DIVERGENCE OF THE GRÜNEISEN RATIO AT A QUANTUM CRITICAL POINT

1. Statement

Let a continuous phase transition at T = 0 be reached by varying a control parameter g, and let g = gc be its critical value. The parameter g is either the pressure p or the applied magnetic field B. Suppose that the molar entropy near this quantum critical point has the scaling form

S(T, g) = S₀ t^(d/z) Ψ(x),  t = T/T₀,  r = (g − gc)/g₀,  x = r/t^(1/(νz)).   (1)

Here d is the spatial dimension, z the dynamic exponent, ν the exponent of the correlation length, and S₀, T₀ and g₀ are positive constants. Define

Γ_g = (1/T)(∂T/∂g)_S.   (2)

Then two results hold.

(a) At the critical value of the control parameter,

Γ_g(T, gc) = −(z/d) [Ψ′(0)/Ψ(0)] (1/g₀) (T/T₀)^(−1/(νz)).   (3)

If Ψ′(0) differs from zero, |Γ_g| grows without bound as T → 0.

(b) At fixed g ≠ gc, let the heat capacity vanish as c ∝ T^y₀ with y₀ > 0, and let S vanish at T = 0. Then

Γ_g → −κ/(g − gc) as T → 0,  κ = ν(d − y₀z)/y₀.   (4)

If d differs from y₀z, this limit grows without bound in magnitude as g → gc.

For pressure tuning the Grüneisen ratio is α/c_p = Γ_p/V, so that

α/c_p ∝ T^(−1/(νz)) at p = pc,
α/c_p → −ν(d − y₀z)/[y₀V(p − pc)] as T → 0 at p ≠ pc.   (5)

For field tuning the corresponding quantity is the magnetic Grüneisen ratio Γ_B, which contains no volume:

(1/T)(∂T/∂B)_S ∝ T^(−1/(νz)) at B = Bc,
(1/T)(∂T/∂B)_S → −ν(d − y₀z)/[y₀(B − Bc)] as T → 0 at B ≠ Bc.   (6)

With B = μ₀H, the second line of (6) keeps its form when B and Bc are replaced by H and Hc.

2. Conventions

The quantities S, V, M and c are molar. For a compound such as YbRh₂Si₂, one mole means one mole of formula units, and field tuning means g = B. The results apply to it under the premises listed in Section 5.

The coefficient α = (1/V)(∂V/∂T)_p is the volume expansion coefficient. The heat capacity at fixed control parameter is c = T(∂S/∂T)_g, written c_p for g = p and c_B for g = B. It is taken to be positive. With these definitions α/c_p has the unit mol/J, and V in (5) is the molar volume at the temperature and pressure considered.

The field B = μ₀H is the flux density that the applied field would have in empty space, and M is the molar magnetic moment along it. The work term in the Gibbs energy is then −M dB. Pressure is held constant under field tuning, and field is held constant under pressure tuning.

The exponent y₀ and the asymptotic amplitude of the heat capacity may differ between the two sides of gc. Equation (4) is then used on each side with the value of y₀ that belongs to it.

3. First derivation: response functions from the Gibbs energy

Reduction to derivatives of the entropy

Let G be the molar Gibbs energy. Under pressure tuning

dG = −S dT + V dp.

Equality of the mixed second derivatives gives (∂V/∂T)_p = −(∂S/∂p)_T. Hence

α/c_p = −(∂S/∂p)_T/(V c_p).   (7)

Under field tuning

dG = −S dT − M dB,

and the corresponding relation is (∂M/∂T)_B = (∂S/∂B)_T. Along a line of constant entropy, 0 = (∂S/∂T)_g dT + (∂S/∂g)_T dg. Dividing by T(∂S/∂T)_g gives

Γ_g = −(∂S/∂g)_T/c.   (8)

For g = p, comparison of (7) and (8) gives α/c_p = Γ_p/V. For g = B, equation (8) reads Γ_B = −(∂M/∂T)_B/c_B. Both cases therefore require the two first derivatives of S(T, g).

The two derivatives

From (1), the variable x obeys (∂x/∂g)_T = t^(−1/(νz))/g₀ and T(∂x/∂T)_g = −x/(νz). Therefore

(∂S/∂g)_T = (S₀/g₀) t^(d/z − 1/(νz)) Ψ′(x),   (9)

c = S₀ t^(d/z) [(d/z)Ψ(x) − xΨ′(x)/(νz)].   (10)

At the critical value

At g = gc the variable x is zero for every T > 0. The second term in (10) vanishes, and

c = (d/z) S₀ t^(d/z) Ψ(0).

Dividing (9) by this expression and changing the sign gives (3). The powers t^(d/z) cancel, and the factor t^(−1/(νz)) is left. It comes from one derivative with respect to the control parameter.

Away from the critical value

Divide (10) by S = S₀ t^(d/z) Ψ(x). This gives c/S = d/z − xΨ′/(νzΨ), or

xΨ′(x)/Ψ(x) = ν(d − z c/S).   (11)

Equation (9) can be written as (∂S/∂g)_T = [S/(g − gc)] xΨ′/Ψ, because t^(−1/(νz))/g₀ = x/(g − gc). Inserting this and (11) into (8) gives

Γ_g = −[ν/(g − gc)] (d S/c − z).   (12)

Equation (12) holds at every T > 0 and g ≠ gc at which (1) holds. It expresses the Grüneisen ratio through the ratio of entropy to heat capacity.

The low-temperature value of S/c follows from the premise on the heat capacity. With c = A T^y₀ to leading order and S = 0 at T = 0,

S = ∫₀^T (c/T′) dT′ = A T^y₀/y₀ to leading order.

Thus S/c → 1/y₀, and (12) becomes

Γ_g → −[ν/(g − gc)] (d/y₀ − z) = −ν(d − y₀z)/[y₀(g − gc)].

This is (4). Division by V for g = p gives (5), and g = B gives (6).

4. Second derivation: geometry of the isentropes

This route evaluates the slope of a curve of constant entropy. It calculates neither α nor the derivative of M with respect to temperature.

The slope as a Grüneisen ratio

For field tuning the slope divided by T is Γ_B by definition (2). For pressure tuning let E be the molar enthalpy, with

dE = T dS + V dp.

Equality of its mixed second derivatives gives

(∂T/∂p)_S = (∂V/∂S)_p = (∂V/∂T)_p/(∂S/∂T)_p = αVT/c_p.

Hence α/c_p = (1/(VT))(∂T/∂p)_S = Γ_p/V. The volume in (5) comes from this step.

All isentropes from one curve

Let λ be a positive number and replace T by λ^z T and r by λ^(1/ν) r. The variable x is unchanged, and (1) shows that S is multiplied by λ^d. The change of scale therefore carries one isentrope into another.

Since c > 0, the entropy rises with T at fixed g and can be inverted to give T(S, r). The scaling property of this inverse is

T(λ^d S, λ^(1/ν) r) = λ^z T(S, r).   (13)

Put σ = S/S₀ and choose λ = σ^(−1/d). Then (13) becomes

T = T₀ σ^(z/d) τ(u),  u = r/σ^(1/(νd)),   (14)

where τ(u) = T(S₀, u)/T₀ is the isentrope that belongs to S = S₀. This master curve gives every other isentrope by a change of scale. At fixed S the prefactor σ^(z/d) is constant, so

Γ_g = (1/g₀) σ^(−1/(νd)) τ′(u)/τ(u).   (15)

Crossing the critical value

At g = gc, u = 0 and (14) gives σ = [T/(T₀τ(0))]^(d/z). Inserting this into (15) yields

Γ_g(T, gc) = (1/g₀) τ′(0) τ(0)^(1/(νz) − 1) (T/T₀)^(−1/(νz)).   (16)

The power of temperature is the one in (3). The amplitudes also agree. On the master curve S = S₀, so that

1 = τ^(d/z) Ψ(u τ^(−1/(νz))).

At u = 0 this gives τ(0) = Ψ(0)^(−z/d). Its first derivative at u = 0 gives

τ′(0)/τ(0) = −(z/d) [Ψ′(0)/Ψ(0)] τ(0)^(−1/(νz)).

Substitution into (16) reproduces (3).

The ends of the isentropes

Now fix g ≠ gc and let T → 0. Then S → 0 and |u| → ∞, so the limit concerns the far ends of the master curve. The logarithmic derivative of (14) with respect to S at fixed g is

(∂ln T/∂ln S)_g = z/d − [1/(νd)] uτ′(u)/τ(u).   (17)

By the premise on the heat capacity, T varies as S^(1/y₀) at fixed g, and the left side of (17) tends to 1/y₀. Solving for the last term gives

uτ′(u)/τ(u) → ν(z − d/y₀) = −κ.   (18)

Since σ^(−1/(νd))/g₀ = u/(g − gc), equation (15) reads Γ_g = [uτ′/τ]/(g − gc). With (18) this gives Γ_g → −κ/(g − gc), which is (4).

5. What each route assumes

Both routes share four premises.

- The entropy obeys (1) in the range of T and g considered.
- The function Ψ is positive and differentiable, including at x = 0.
- The heat capacity c is positive.
- For result (b), S vanishes as T → 0 at fixed g ≠ gc, and c follows a power law with exponent y₀ > 0 there.

The first route adds the existence of a Gibbs energy with equal mixed second derivatives in T and p when α is used, or in T and B when the derivative of M is used. It needs c > 0 at the point where Γ_g is evaluated.

The second route adds the existence of an enthalpy with equal mixed second derivatives in S and p when α/c_p is wanted. For Γ_B it needs no such relation, because Γ_B is by definition the slope of an isentrope divided by T. To define a single-valued master curve it uses c > 0 at all T > 0 at fixed g, and it needs S to take the value S₀ at the values of u used. It can also start from (14) as its scaling premise, without reference to Ψ.

Divergence needs a nonzero coefficient in addition: Ψ′(0) ≠ 0 in (3), and d ≠ y₀z in (4).

6. Consequences

Sign change. Let y₀ be the same on both sides of gc, let κ ≠ 0, and let Ψ′ be continuous. By (4), Γ_g has opposite signs for x → −∞ and x → +∞. By (8) and (9), the sign of Γ_g is opposite to that of Ψ′. Hence Ψ′ vanishes at some x*, and Γ_g vanishes on the line

g = gc + g₀ x* (T/T₀)^(1/(νz)).   (19)

For κ < 0, Ψ rises at large negative x and falls at large positive x. The entropy at fixed T then has a maximum as a function of g.

Temperature along an isentrope. Where Γ_g may be replaced by its limit (4), integration at constant S on one side of gc gives

T₂/T₁ = (|g₂ − gc|/|g₁ − gc|)^(−κ).   (20)

For κ < 0, the temperature falls as gc is approached.

Noncritical background. Suppose that (1) describes a critical part S_cr of the entropy and that a further part S_b is added. Both heat capacities are taken to be positive. Applying (8) to the sum gives

Γ = (c_cr Γ_cr + c_b Γ_b)/(c_cr + c_b).   (21)

Let c_b ∝ T with Γ_b bounded. At g = gc, c_cr ∝ T^(d/z). If d < z, the weight of the critical part tends to 1 as T → 0, and the leading power in (3) is unchanged. If d > z, the critical term in (21) varies as T^((d − z − 1/ν)/z). It then diverges if d − z < 1/ν.

7. Worked example: a model metal tuned by field

Consider a model metal with assumed exponents d = 2, z = 3, ν = 0.5 and y₀ = 1, and with the assumed scaling function

Ψ(x) = [1 + (x − 0.5)²]^(−1/4),  x = r/t^(2/3).

The assumed scales are T₀ = 1 K and g₀ = B₀ = 1 T. These parameters define the model and are not properties of YbRh₂Si₂.

Equation (10) gives

c/S = 2/3 + (1/3) x(x − 1/2)/[1 + (x − 1/2)²].

Put w = x − 1/2. The product x(x − 1/2) = w² + w/2 is at least −1/16, so c/S is at least 2/3 − 1/48 and c is positive. As |x| → ∞, c/S → 1, which agrees with y₀ = 1. The premises of Section 5 are thus met.

At B = Bc, Ψ′(0)/Ψ(0) = 1/5, and (3) gives

Γ_B = −(3/10)(1/B₀)(T/T₀)^(−2/3).

Away from Bc, κ = −1/2, and (4) gives Γ_B → 1/[2(B − Bc)]. At a distance of 0.1 T from Bc the limits are −5.00 per tesla below Bc and 5.00 per tesla above it.

Equation (8), evaluated with the full model entropy, gives these values of Γ_B in units of one per tesla:

T = 100 mK: −1.56 at 0.1 T below Bc; −1.39 at Bc; −0.126 at 0.1 T above Bc.

T = 1 mK: −4.81 at 0.1 T below Bc; −30.0 at Bc; 5.14 at 0.1 T above Bc.

T = 0.01 mK: −4.99 at 0.1 T below Bc; −646 at Bc; 5.01 at 0.1 T above Bc.

At the lowest of these temperatures the two values away from Bc lie within 1 percent of their limits. The value at Bc follows the power T^(−2/3).

Away from Bc the curves level off on cooling. The figure shows −Γ_B from the full model entropy against temperature, with the exponents and scales given above, at Bc and at 0.01 T and 0.1 T below it. The plateau is higher and is reached at a lower temperature when the field is closer to Bc, while the curve at Bc itself continues to rise as a straight line on the logarithmic axes.

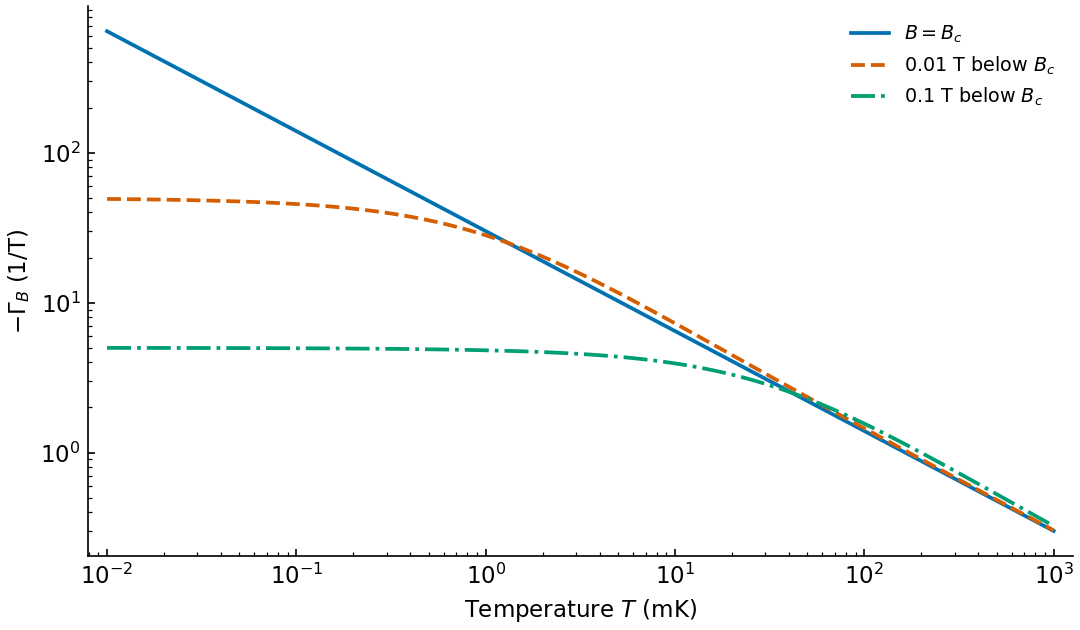

The scaling function has its maximum at x* = 1/2. By (19), Γ_B changes sign at a field 5.00 mT above Bc when T = 1 mK.

For adiabatic demagnetization, let the model start at T₁ = 1 mK with the field 0.2 T above Bc, and let the field be lowered to 0.1 T above Bc. Equation (20) gives T₂/T₁ = 0.707. Solving S(T₂, B₂) = S(T₁, B₁) with the full model entropy gives T₂/T₁ = 0.703. The two ratios agree within 2 percent, and the model cools when the field is lowered from 0.2 T to 0.1 T above Bc.

If the same exponents are assigned to a pressure-tuned model with an assumed molar volume of 50 cm³/mol, equation (5) gives the low-temperature limit of α/c_p. At a pressure 0.1 GPa above pc it is 1.00 × 10⁻⁴ mol/J.